\section*{Completeness rule for two parallel lines}

Two uncoupled lines $j_1$ and $j_2$ equal a weighted sum of diagrams in which they join to one line $x$ and split again. The same expansion, with a sign for each $x$, describes two lines that cross. For $j_1=j_2$ the crossing is the exchange operator, and its trace gives the nuclear spin weights of H$_2$ and D$_2$.

\subsection*{Conventions and statement}

Angular momenta are in units of $\hbar$. A diagram is an operator, with primed indices at its lower (input) ends and unprimed indices at its upper ends. A plain line $j$ stands for $\delta_{mm'}$. The coupled states $|x\xi;12\rangle$ of the ordered pair $(j_1,j_2)$ are normalised eigenstates of $\mathbf J^2$ and $J_z$, where $\mathbf J=\mathbf J_1+\mathbf J_2$. Lowering connects them with positive coefficients, and the Condon--Shortley rule fixes the remaining phase:
\begin{equation}
\langle j_1\,j_1;\,j_2\,(x-j_1)\,|\,x\,x;12\rangle>0 .
\end{equation}
The line named first is thus the one at its top projection. A node is the real coefficient
\begin{equation}
N^{x}_{m_1m_2\xi}=\frac{\langle j_1m_1;j_2m_2|x\xi;12\rangle}{\sqrt{2x+1}} .
\end{equation}
The diagram in which the lines join to $x$ and split again is
\begin{equation}
\Gamma_x(m_1m_2;m_1'm_2')=\sum_{\xi}N^{x}_{m_1m_2\xi}\,N^{x}_{m_1'm_2'\xi} .
\end{equation}
The completeness rule reads
\begin{equation}
\delta_{m_1m_1'}\,\delta_{m_2m_2'}=\sum_{x=|j_1-j_2|}^{j_1+j_2}(2x+1)\,\Gamma_x(m_1m_2;m_1'm_2') ,
\end{equation}
with $x$ in unit steps.

Let $S$ cross the lines: $S\,|j_1m_1\rangle|j_2m_2\rangle=|j_2m_2\rangle|j_1m_1\rangle$. The upper node then belongs to the ordered pair $(j_2,j_1)$, and
\begin{equation}
S=\sum_x(-1)^{j_1+j_2-x}\sum_\xi|x\xi;21\rangle\langle x\xi;12| .
\end{equation}
For $j_1=j_2=j$ the two orders share one set of coupled states. With the projector $\Pi_x=\sum_\xi|x\xi\rangle\langle x\xi|$, whose matrix is $(2x+1)\Gamma_x$, this becomes
\begin{equation}
S=\sum_{x=0}^{2j}(-1)^{2j-x}\,\Pi_x,\qquad
\sum_{x=0}^{2j}(2x+1)(-1)^{2j-x}=2j+1 .
\end{equation}

The sign depends on the node convention. Since
\begin{equation}
N^{x}_{m_1m_2\xi}=(-1)^{j_1-j_2+\xi}
\begin{pmatrix}j_1&j_2&x\\m_1&m_2&-\xi\end{pmatrix},
\end{equation}
nodes that carry the bare $3j$ symbol leave $\Gamma_x$ unchanged but give the crossing sign $(-1)^{j_1+j_2+x}$. The two signs differ by $(-1)^{2x}$, so they agree for integer $x$, which includes every case with $j_1=j_2$.

\subsection*{Route A: ladder operators and counting}

\textbf{Top states.} Write $A_j(m)=\sqrt{(j-m)(j+m+1)}$, so that $J_+|jm\rangle=A_j(m)|j,m+1\rangle$. Choose $x$ from $|j_1-j_2|,\dots,j_1+j_2$ and look for a state with $J_z=x$ that $J_+$ annihilates:
\begin{equation}
\psi=\sum_{m_1=x-j_2}^{j_1}c_{m_1}\,|m_1,\,x-m_1\rangle,\qquad J_+\psi=0 .
\end{equation}
The limits contain all product states with $m_1+m_2=x$, since $m_1\le j_1$ and $m_2\le j_2$, and every term within them is such a state, since $x\ge|j_1-j_2|$ gives $x-j_2\ge-j_1$ and $x-j_1\ge-j_2$. The component of $J_+\psi$ along $|m_1,x+1-m_1\rangle$ must vanish:
\begin{equation}
c_{m_1-1}\,A_{j_1}(m_1-1)+c_{m_1}\,A_{j_2}(x-m_1)=0,\qquad m_1=x-j_2+1,\dots,j_1 .
\end{equation}
Both factors $A$ are positive in this range. Each equation therefore fixes one coefficient from its neighbour, and $\psi$ is unique up to a factor. With $c_{j_1}>0$ the signs alternate:
\begin{equation}
\operatorname{sign}c_{m_1}=(-1)^{j_1-m_1} .
\end{equation}

\textbf{Completeness.} A state annihilated by $J_+$ with $J_z=x$ generates, under repeated lowering, a multiplet of $2x+1$ states. States with different $x$ are orthogonal because they have different eigenvalues of the Hermitian operator $\mathbf J^2$. States with different $\xi$ are orthogonal because of $J_z$. The number of coupled states follows from $2x+1=(x+1)^2-x^2$, which makes the sum telescope:
\begin{equation}
\sum_{x=|j_1-j_2|}^{j_1+j_2}(2x+1)=(j_1+j_2+1)^2-(j_1-j_2)^2=(2j_1+1)(2j_2+1) .
\end{equation}
This is the dimension of the product space. An orthonormal set with as many members as the dimension is a basis, hence
\begin{equation}
\sum_{x\xi}|x\xi;12\rangle\langle x\xi;12|=1 .
\end{equation}
The matrix element between $\langle m_1m_2|$ and $|m_1'm_2'\rangle$ contains a product of two real coefficients. Each equals $\sqrt{2x+1}$ times a node, so the factor $2x+1$ appears and the completeness rule follows.

\textbf{Crossing.} $S$ carries the total angular momentum of one order into that of the other. The state $S|xx;12\rangle$ is therefore annihilated by $J_+$ and has $J_z=x$. By the uniqueness just shown it equals $|xx;21\rangle$ up to a sign. The phase rule makes the component of $|xx;21\rangle$ with $m_2=j_2$ positive. In $|xx;12\rangle$ that component has $m_1=x-j_2$ and sign $(-1)^{j_1-(x-j_2)}$. Thus
\begin{equation}
S|xx;12\rangle=(-1)^{j_1+j_2-x}|xx;21\rangle .
\end{equation}
Lowering both sides extends this to every $\xi$. Applying $S$ to the resolution of the identity gives the crossing formula.

\textbf{Trace sum.} Put $n=2j$ and $t_x=(-1)^{n-x}(x+1)$. Then
\begin{equation}
t_x-t_{x-1}=(-1)^{n-x}\left[(x+1)+x\right]=(-1)^{n-x}(2x+1) .
\end{equation}
Summing from $x=0$ to $n$ leaves $t_n-t_{-1}=n+1=2j+1$.

\subsection*{Route B: spinor polynomials and Schur's lemma}

\textbf{Lines as polynomials.} Represent the states of a line $j$ by homogeneous polynomials of degree $2j$ in a row spinor $u=(a,b)$, with the orthonormal basis
\begin{equation}
e_{jm}(u)=\frac{a^{j+m}\,b^{j-m}}{\sqrt{(j+m)!\,(j-m)!}} .
\end{equation}
A matrix $g$ of SU(2) acts by $F(u)\mapsto F(ug)$. The binomial theorem gives $\sum_m e_{jm}(u)\,\overline{e_{jm}(v)}=(uv^\dagger)^{2j}/(2j)!$. This is unchanged when $u$ and $v$ both go over into $ug$ and $vg$, so the action is unitary. The lowering operator is $b\,\partial_a$ and has positive matrix elements in this basis.

\textbf{Nodes as polynomials.} Two lines are polynomials in $u_1$ and $u_2$ of degrees $2j_1$ and $2j_2$. The bracket $[12]=a_1b_2-b_1a_2$ is invariant because $\det g=1$. For $k=0,1,\dots,2\min(j_1,j_2)$ let $x=j_1+j_2-k$, take a column $w=(s,t)^{T}$, and define
\begin{equation}
G_x(u_1,u_2;w)=[12]^k\,(u_1w)^{2j_1-k}\,(u_2w)^{2j_2-k}
=\sum_\xi E_{x\xi}(u_1,u_2)\,e_{x\xi}(w) .
\end{equation}
It satisfies $G_x(u_1g,u_2g;w)=G_x(u_1,u_2;gw)$. A single line obeys the same relation through
\begin{equation}
(uw)^{2x}=(2x)!\sum_\xi e_{x\xi}(u)\,e_{x\xi}(w) .
\end{equation}
The $E_{x\xi}$ therefore transform with the same matrices as the $e_{x\xi}$, and $T_x:\,e_{x\xi}\mapsto E_{x\xi}$ commutes with the group. It is nonzero, since $G_x$ is a product of nonzero polynomials.

\textbf{The $E_{x\xi}$ span the product space.} Let $F(u_1,u_2)$ have degrees $2j_1$ and $2j_2$, and set $u_1=u_2=u$. For $k=0$ the polynomials $E_{x\xi}(u,u)=(2x)!\,e_{x\xi}(u)$ span all polynomials of degree $2j_1+2j_2$. Subtracting a suitable combination of the $k=0$ polynomials from $F$ thus leaves a remainder $F'$ with $F'(u,u)=0$.

If one degree is zero, $F'$ depends on one spinor alone, so $F'=0$. Otherwise homogeneity makes $F'$ vanish whenever $u_1$ and $u_2$ are proportional or one of them is zero, that is, wherever $[12]=0$. The polynomial $[12]$ is irreducible, so Hilbert's Nullstellensatz gives $F'=[12]\,F_1$, where both degrees of $F_1$ are lower by one.

Now treat $F_1$ in the same way. Its $k=0$ polynomials, multiplied by $[12]$, are the $k=1$ polynomials of the original pair. Each round lowers both degrees, and the process ends when one degree is zero. Hence $F$ is a combination of the $E_{x\xi}$.

\textbf{Completeness.} The spaces of the lines $x$ are irreducible and mutually inequivalent. Schur's lemma gives $T_x^\dagger T_x=c_x\,1$ with $c_x>0$, and $T_y^\dagger T_x=0$ for $y\ne x$. With $U_x=T_x/\sqrt{c_x}$ the images are orthonormal, and they span the product space, so
\begin{equation}
\sum_xU_xU_x^\dagger=1 .
\end{equation}
Each $x$ occurs once, so by Schur's lemma a map that commutes with the group is fixed up to a factor. The state $U_xe_{xx}$ is proportional to $[12]^ka_1^{2j_1-k}a_2^{2j_2-k}$. Its term with $m_1=j_1$ is $a_1^{2j_1}a_2^{2j_2-k}b_2^{k}$ with coefficient $+1$, as the phase rule requires. Therefore $U_xe_{x\xi}=|x\xi;12\rangle$, the operator $U_xU_x^\dagger$ has the matrix $(2x+1)\Gamma_x$, and the completeness rule follows.

As an example take $j_1=\tfrac32$, $j_2=1$, $x=\tfrac32$. The top polynomial is
\begin{equation}
[12]\,a_1^2a_2=\sqrt6\;e_{\frac32\frac32}(u_1)\,e_{10}(u_2)-2\,e_{\frac32\frac12}(u_1)\,e_{11}(u_2) .
\end{equation}
The ratio of the second coefficient to the first is $-\sqrt{2/3}$. The recursion of Route A gives the same value, $-A_1(0)/A_{3/2}(\tfrac12)$.

\textbf{Crossing.} $S$ reorders the tensor factors and leaves the polynomial as it is. The node polynomial for the order $(j_2,j_1)$ contains $[21]^k$ in place of $[12]^k$ and is otherwise the same. Since $[12]=-[21]$, the crossing inserts $(-1)^k=(-1)^{j_1+j_2-x}$: one minus sign for each bracket that ties the two lines.

\textbf{Trace sum.} For $j_1=j_2=j$ join each upper end to the lower end beneath it. The crossed lines become a single loop:
\begin{equation}
\operatorname{Tr}S=\sum_{mm'}\delta_{mm'}\,\delta_{m'm}=2j+1 .
\end{equation}
On the other side of the expansion, $\operatorname{Tr}U_xU_x^\dagger=\operatorname{Tr}U_x^\dagger U_x=2x+1$. Equating the two traces gives the sum rule without any summation over $x$. Uncrossed lines close to two loops and give $(2j+1)^2$.

\subsection*{What each route assumes}

\textbf{Route A} assumes two finite-dimensional multiplets with Hermitian generators, the commutation relations of angular momentum, and the theorem that a top state with $J_z=x$ generates $2x+1$ states. Completeness rests on a count of dimensions. The crossing sign rests on the alternating recursion.

\textbf{Route B} assumes the polynomial form of the SU(2) representations, their irreducibility and inequivalence, Schur's lemma for finite-dimensional complex spaces, and the Nullstellensatz for complex polynomials. Completeness rests on division by the bracket, with no count of dimensions. The crossing sign rests on the antisymmetry of the bracket.

Both routes use the Condon--Shortley rule for the sign when $j_1\ne j_2$. There the nodes of the two orders belong to different product spaces, and a change of phase in one of them changes the sign. For $j_1=j_2$ a phase common to all states of a multiplet cancels in $\Pi_x$, so the signs in the exchange operator do not depend on the rule.

\subsection*{Nuclear spin weights of H$_2$ and D$_2$}

Take two identical nuclei of spin $i$, with $i=\tfrac12$ for H and $i=1$ for D as given data. The projectors on spin states that are even or odd under exchange are $(1\pm S)/2$. Their traces are half the sum and half the difference of the two-loop and one-loop values:
\begin{equation}
g_\pm=\tfrac12\left[(2i+1)^2\pm(2i+1)\right],\qquad g_+=(2i+1)(i+1),\quad g_-=(2i+1)\,i .
\end{equation}
Ortho names the species with the larger weight $g_+$, para the one with $g_-$. A total nuclear spin $x$ belongs to ortho if $(-1)^{2i-x}=+1$.

The rotational state follows from three premises. The electronic and vibrational factors are unchanged when the nuclei are exchanged. The rotational factor $Y_{JM}$ acquires $(-1)^J$, because the exchange reverses the molecular axis. The spin--statistics law requires the total sign $(-1)^{2i}$. Together they give
\begin{equation}
(-1)^{2i-x}(-1)^J=(-1)^{2i}\quad\Longrightarrow\quad(-1)^J=(-1)^x .
\end{equation}
The total nuclear spin and the rotational quantum number have the same parity in both gases.

\begin{center}
\begin{tabular}{llccc}
Gas & Species & $x$ & Weight & $J$\\
\hline
H$_2$ & ortho & 1 & 3 & odd\\
H$_2$ & para & 0 & 1 & even\\
D$_2$ & ortho & 0, 2 & 6 & even\\
D$_2$ & para & 1 & 3 & odd
\end{tabular}
\end{center}

The weight of a rotational level follows in one formula:
\begin{equation}
w_J=\tfrac12(2i+1)\left[(2i+1)+(-1)^{J+2i}\right] .
\end{equation}
Consider a process-gas line at 300 K and a cold trap at 80 K, each filled with a gas of model rigid rotors in full equilibrium between ortho and para. The levels are $E_J=k_B\theta J(J+1)$, with assumed rotational temperatures $\theta=$ 90 K for the rotor with $i=\tfrac12$ and $\theta=$ 45 K for the rotor with $i=1$. The ortho fraction is
\begin{equation}
f_{\rm o}=\frac{\sum_{J\,\rm ortho}w_J(2J+1)\,e^{-\theta J(J+1)/T}}{\sum_{J}w_J(2J+1)\,e^{-\theta J(J+1)/T}} .
\end{equation}

\begin{center}
\begin{tabular}{lcc}
Temperature & $f_{\rm o}$, $i=\tfrac12$ & $f_{\rm o}$, $i=1$\\
\hline
300 K & 0.749 & 0.667\\
80 K & 0.485 & 0.705
\end{tabular}
\end{center}

If the even and odd rotational sums were equal, the spin weights alone would give $\tfrac34$ and $\tfrac23$. In the cold trap the model value lies below $\tfrac34$ for $i=\tfrac12$ and above $\tfrac23$ for $i=1$. The deviations have opposite signs because the level $J=0$ is para in the first gas and ortho in the second.

Cooling empties the ortho species for $i=\tfrac12$ but fills it for $i=1$, as the plot of $f_{\rm o}$ against temperature shows for fixed $\theta=$ 90 K and 45 K respectively. Towards high temperature the two curves level off at the spin-weight values $\tfrac34$ and $\tfrac23$, marked by horizontal lines. At the cold-trap temperature, marked by the vertical line, the curve for $i=\tfrac12$ is already far from its spin-weight value, while the one for $i=1$ is still close to its own.

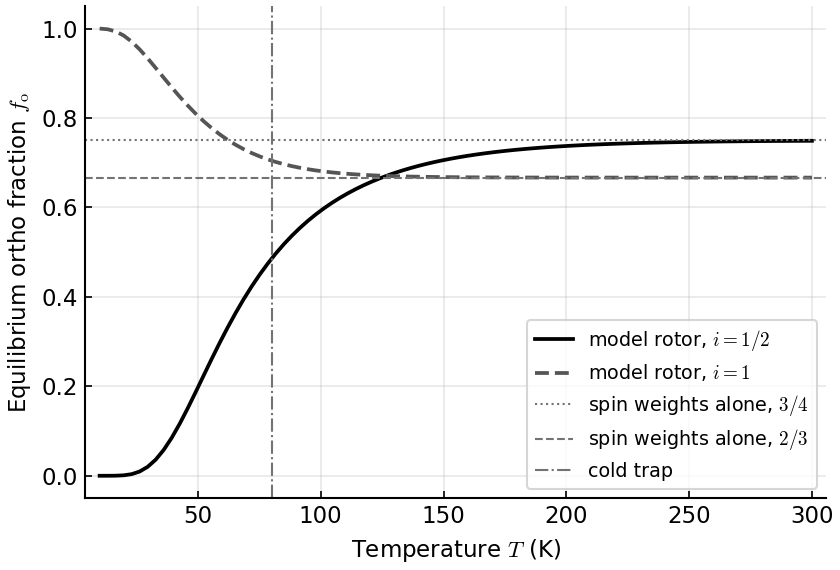

